# Finding a diffusion constant from a bend in a curve

Bending a semiconductor nanowire pushes excitons towards its stretched side. These two model wires share radius $R$, force $F$ and temperature $T$. Excitons are created uniformly, the surface reflects them, and the force is treated as weak. Only the diffusion constant $D$ differs.

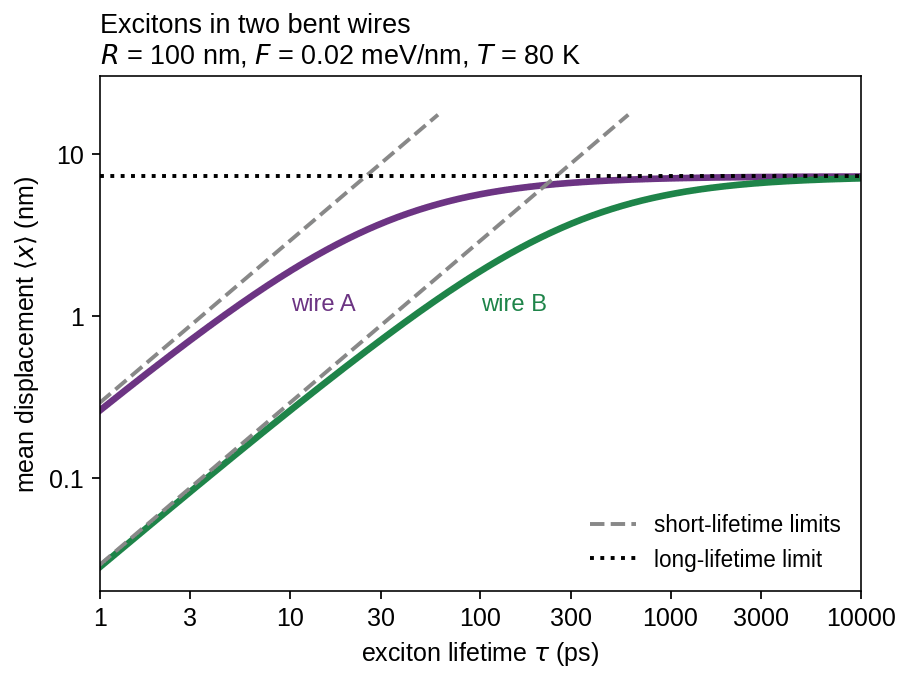

**1. Which wire has the larger $D$?**

A. Its excitons get further before recombining. Slide the purple curve right until it covers the green one: the factor in lifetime is the ratio of the two $D$ values.

**2. What is $D$ in wire A?**

The dashed line is drift speed times lifetime, $FD\tau/k_BT$. The dotted line is the settled displacement, $FR^2/4k_BT$. They meet at $\tau_\times=R^2/4D$. Reading $\tau_\times\approx25$ ps gives $D\approx10^4/(4\times25)=100$ nm²/ps, or 1 cm²/s.

**3. Would a miscalibrated force spoil this result?**

No. Changing $F$ moves both lines vertically by the same factor, so $\tau_\times$ stays put.

**4. Why is purple already below its dashed line at 1 ps, while green nearly touches its own?**

Excitons born near the surface run into it. That layer is about $\sqrt{D\tau}$ thick: 10 nm in A, a tenth of $R$, but only about 3 nm in B.